# Heat in the undepleted drift layer while the output capacitance charges

Dear colleague,

Sweeping a uniformly doped drift layer of thickness $W$ from zero to full depletion at constant current density $J$ heats its shrinking neutral part by $JW^2/(2\mu)$ per unit area, where $\mu$ is the electron mobility. An equal return stroke doubles the heat. A C–V curve that retraces itself does not contradict this, and the tempting argument that it does fails at one identifiable line.

## Model and conventions

Let $x$ run from a blocking contact at $x=0$ to an ideal $n^+$ contact at $x=W$. The donors have density $N$, are all ionised and stay fixed. The layer is depleted for $0<x<w(t)$ and neutral for $w(t)<x<W$, with a sharp edge between the two parts. No electrons cross the blocking contact, both contacts have zero resistance, the dielectric itself is free of loss, diffusion is left out, and $\mu$ does not depend on the field.

I write $F$ for the electric field component pointing towards the blocking contact, and count $J$ positive in that same direction. Electrons then drift towards the $n^+$ contact with velocity $\mu F$. The drop $V=\int_0^W F\,dx$ is the electrostatic potential difference across the layer, so it includes the built-in potential. All charges and energies are per unit area.

Our case is a $\beta$-Ga$_2$O$_3$ layer at room temperature with $W$ = 10 µm and its normal along $a^*$. The static dielectric constant for that direction is 10.2 (compiled value, Gopalan 2020), which fixes the permittivity $\varepsilon$. I assume a donor density of 10¹⁶ cm$^{-3}$ and a mobility of 100 cm$^2$/(V s). The prescribed current density is 100 A/cm$^2$, and the layer is cycled at 1 MHz. The numbers below therefore belong to this model layer.

## A wrong attempt: "the curve retraces, so the loss is zero"

**This argument is wrong, and so is its answer.** I write it out in full so that the bad step can be found.

At rest the neutral part has no field. In the depleted part, Poisson's equation gives

$$F_s(x)=\frac{qN(w-x)}{\varepsilon},\qquad 0<x<w. \tag{1}$$

The charge removed from the layer is $Q=qNw$, and integrating the field gives the static drop

$$V_s(Q)=\frac{qNw^2}{2\varepsilon}=\frac{Q^2}{2\varepsilon qN}. \tag{2}$$

The differential capacitance is $dQ/dV_s=\varepsilon/w$. It takes one value at each charge, so the static curve has no hysteresis.

Now let the current flow and set

$$V(t)=V_s\big(Q(t)\big). \tag{3}$$

With $Q_W=qNW$, the work put in during the charging stroke is

$$U_0=\int_0^{Q_W}V_s\,dQ=\frac{(qN)^2W^3}{6\varepsilon}. \tag{4}$$

The return stroke runs along the same curve and gives back $U_0$. The difference is zero, whatever the value of $J$:

$$E_{\text{cycle}}=U_0-U_0=0\qquad\text{(wrong)}.$$

For our layer this would mean that all of the 4.74 J/m$^2$ put in comes back, at any slew rate.

## The symptom

Stop the clock when half the layer is depleted and count the current on each side of the edge.

In the depleted part there are no mobile electrons, so the current is pure displacement current. From (1) it equals

$$\varepsilon\frac{\partial F_s}{\partial t}=qN\frac{dw}{dt}=\frac{dQ}{dt}=J.$$

In the neutral part the static profile has $F=0$. The conduction current $qN\mu F$ is then zero. Since the field stays at zero there, the displacement current is zero too.

The wrong attempt thus has a total current density of 100 A/cm$^2$ on one side of the edge and zero on the other. In one dimension, the sum of conduction and displacement current must be the same at every $x$, because charge is conserved. The two statements agree if $J=0$ and contradict each other otherwise.

There is a mechanical way to see the same fault. The electrons that leave the layer must travel through its neutral part to reach the $n^+$ contact. At finite mobility and zero field they have no drift velocity, so they can't leave in a finite time.

## The faulty line

The faulty line is (3). Equation (2) was derived for a layer at rest, while (3) uses it for a layer that carries current.

The static curve says how much energy is stored at a given charge when $J\to0$. It says nothing about the field needed to move the charge at a finite rate. That field lives in the neutral part, which the static calculation had set to zero field.

Equations (1), (2) and (4) remain correct as static results. What has to go is the inference from a retracing static curve to a retracing dynamic one.

## The mended derivation

**The field in the neutral part.** The total current there is

$$J=qN\mu F+\varepsilon\frac{\partial F}{\partial t}. \tag{5}$$

At constant $J$ the steady solution is

$$F_n=\frac{J}{qN\mu}. \tag{6}$$

I take this steady field to be present from the start of the stroke; the start-up from rest is bounded further down. For our layer $F_n$ is 624 V/cm.

**The motion of the edge.** No sheet charge sits at the edge, so the field is continuous there. The profile in the depleted part becomes

$$F(x,t)=F_n+\frac{qN\,(w-x)}{\varepsilon},\qquad 0<x<w. \tag{7}$$

Its displacement current must equal $J$, which gives

$$\frac{dw}{dt}=\frac{J}{qN}=\mu F_n. \tag{8}$$

The edge moves at the drift velocity of the electrons, as it must if they withdraw together. Full depletion takes the time

$$T=\frac{qNW}{J}, \tag{9}$$

which is 16.0 ns here.

**The heat.** The neutral part has thickness $W-w$ and dissipates the power density $JF_n$ per unit volume. The heating power per unit area is therefore

$$P(t)=JF_n\,(W-w)=\frac{J^2\,(W-w)}{qN\mu}. \tag{10}$$

Replace the time step by $dt=qN\,dw/J$ from (8):

$$E_{\text{stroke}}=\int_0^T P\,dt=\frac{J}{\mu}\int_0^W (W-w)\,dw=\frac{JW^2}{2\mu}. \tag{11}$$

The doping cancels because it enters twice in opposite ways. At equal mobility, a higher $N$ lowers the resistance of the neutral part in proportion, and it lengthens the stroke in the same proportion.

**The return stroke.** With the current reversed, the neutral field is $-F_n$ and electrons refill the layer from the $n^+$ contact. The heating power density is the product of current and field. Both have changed sign, so the product stays positive. The edge passes through the same positions at the same speed, and the integral in (11) is repeated. For the two strokes together

$$E_{\text{cycle}}=\frac{JW^2}{\mu}. \tag{12}$$

**Where the heat is released.** A slice at depth $x$ stays neutral for the time $qNx/J$. During that time it dissipates $JF_n$ per unit volume, so it collects the heat density $Jx/\mu$ in one charging stroke. The heat density grows linearly towards the $n^+$ contact, and its integral from $0$ to $W$ is again $JW^2/(2\mu)$.

## The energy balance, and a factor of two to watch

You measure voltage and charge, so here is the same result from the terminals. Integrating (7) over the depleted part and $F_n$ over the neutral part gives

$$V=V_s(Q)+F_nW. \tag{13}$$

This replaces (3). The offset is constant during the stroke and amounts to 0.624 V, on top of a static drop that reaches 887 V at full depletion.

The work delivered to the layer is

$$\int_0^{Q_W}V\,dQ=U_0+F_nW\,Q_W=U_0+\frac{JW^2}{\mu}. \tag{14}$$

It is tempting to call the whole excess over $U_0$ heat. That would give twice the result (11). The missing piece is the field energy: by (7) the extra field $F_n$ is also present in the depleted part. The stored energy rises during the stroke by

$$\int_0^W\frac{\varepsilon}{2}\left[\left(F_n+\frac{qN(W-x)}{\varepsilon}\right)^2-F_n^2\right]dx=U_0+\frac{JW^2}{2\mu}. \tag{15}$$

The extra term comes from the product of $F_n$ and the static field. Subtracting (15) from (14) leaves

$$E_{\text{stroke}}=\frac{JW^2}{2\mu},$$

in agreement with (11). Half of the excess work in a charging stroke is heat, and the other half is stored in the field.

## Starting from rest

The derivation assumed that $F_n$ is there from the first moment. If the neutral part starts without a field, (5) gives instead

$$F(t)=F_n\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{\varepsilon}{qN\mu}. \tag{16}$$

The edge then moves with velocity $\mu F$, and the heat of the stroke is $\int qNF\,(W-w)\,dw$. This is smaller than (11) by

$$\delta=qN\int_0^W(F_n-F)(W-w)\,dw. \tag{17}$$

Use $W-w\le W$ and $dw=\mu F\,dt$, and extend the time integral to infinity, which can't lower it because the integrand is not negative:

$$\delta\le qN\mu W\int_0^\infty (F_n-F)\,F\,dt=\frac{qN\mu WF_n^2\tau}{2}=\frac{\varepsilon F_n^2W}{2}. \tag{18}$$

Divided by (11), the bound reads

$$\frac{\delta}{E_{\text{stroke}}}\le\frac{\tau}{T}. \tag{19}$$

For our layer $\tau$ is 5.64 ps, so the start-up lowers the heat of a stroke by at most 0.035 percent.

The bound also covers the return stroke. After full depletion the field at the $n^+$ contact first falls from $F_n$ to zero by displacement current. The layer holds no electrons during that step, so no heat is released in it. The refilling then starts from zero field, and (16) to (18) apply with the signs of current and field reversed. Each stroke is counted until the edge arrives at its end point.

## The size of the error in our layer

| Quantity | Value |
|---|---|
| Static drop at full depletion, $V_s(Q_W)$ | 887 V |
| Duration of one stroke, $T$ | 16.0 ns |
| Mean slew rate of the static drop, $V_s(Q_W)/T$ | 55.4 V/ns |
| Static stored energy, $U_0$ | 4.74 J/m$^2$ |
| Heat of one stroke, $JW^2/(2\mu)$ | 0.00500 J/m$^2$ |
| Heat of both strokes, $JW^2/\mu$ | 0.0100 J/m$^2$ |
| Heat predicted by the wrong attempt | 0 |

The wrong attempt misses the entire heat of both strokes, 0.0100 J/m$^2$ per cycle. Measured against the static stored energy, the missing amount is 0.211 percent. At 1 MHz the two strokes fit within one period, and the missing heat corresponds to a mean power of 1 W/cm$^2$.

The ratio of heat to stored energy has a compact form. Dividing (11) by (4) gives

$$\frac{E_{\text{stroke}}}{U_0}=\frac{3\varepsilon J}{\mu(qN)^2W}=\frac{3\tau}{T}. \tag{20}$$

The error is thus set by the relaxation time of the neutral layer against the duration of the stroke. As $T\to\infty$ the ratio goes to zero, and the retracing static curve is recovered. At any finite $T$ it is positive.

## Two consequences for your measurement

**What you hold fixed decides whether doping matters.** At fixed $J$ and equal mobility the heat does not depend on $N$. If you fix the stroke duration instead, (9) gives $J=qNW/T$, and (11) becomes

$$E_{\text{stroke}}=\frac{qNW^3}{2\mu T}. \tag{21}$$

At fixed duration and equal mobility, a layer with twice the doping releases twice the heat, because twice the charge has to be moved in the same time. A comparison between wafers should therefore state which of the two quantities was held.

**A swing from zero to half depletion already contains three quarters of the heat.** If the stroke starts at zero depletion and stops at an edge position $w_1<W$, the integral in (11) ends there:

$$E(w_1)=\frac{J}{2\mu}\left[W^2-(W-w_1)^2\right]. \tag{22}$$

At $w_1=W/2$ this is 3/4 of the full value, while the static drop (2) has reached 1/4 of its full value. The early part of the swing, at low voltage, releases most of the heat because the neutral part is then still thick. If your swing starts at an edge position $w_0>0$, subtract $E(w_0)$ from $E(w_1)$.

Ending the integral in (11) at $w_1$, as in (22), gives the heat curve plotted here for a stroke that starts at zero depletion, with the static drop (2) beside it and $J$, $\mu$, $N$ and $W$ held fixed. Each curve is divided by its value at full depletion, so neither depends on the values chosen for these parameters. The heat climbs steeply at first and then levels off, while the static drop starts slowly and gains most of its height in the second half of the swing.

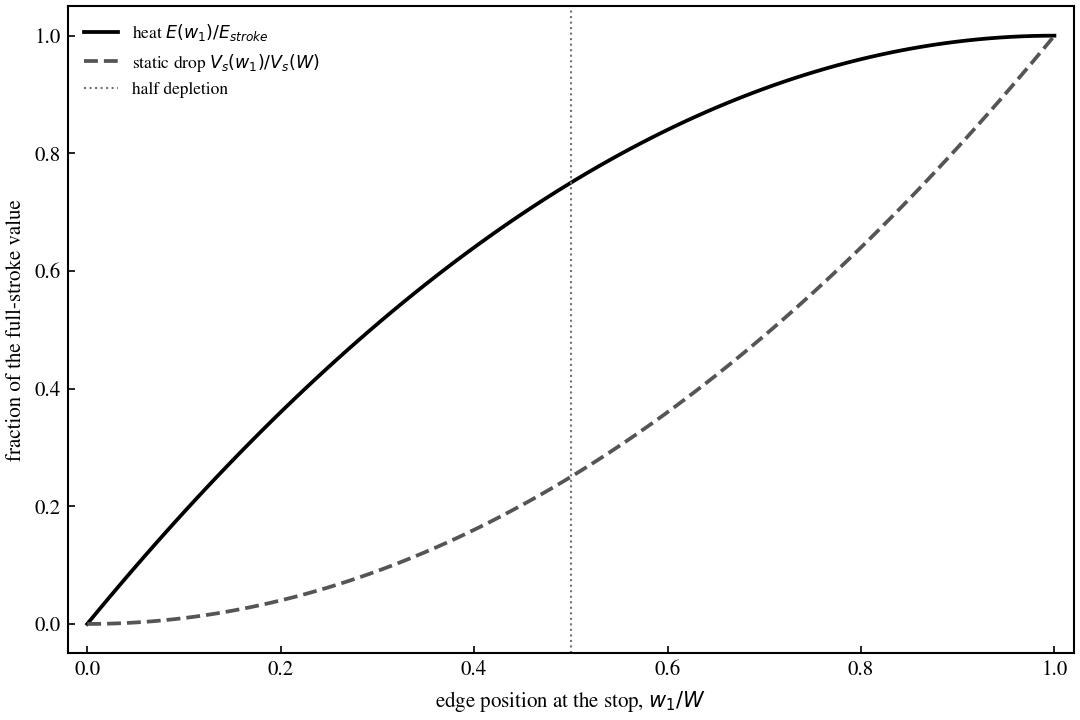

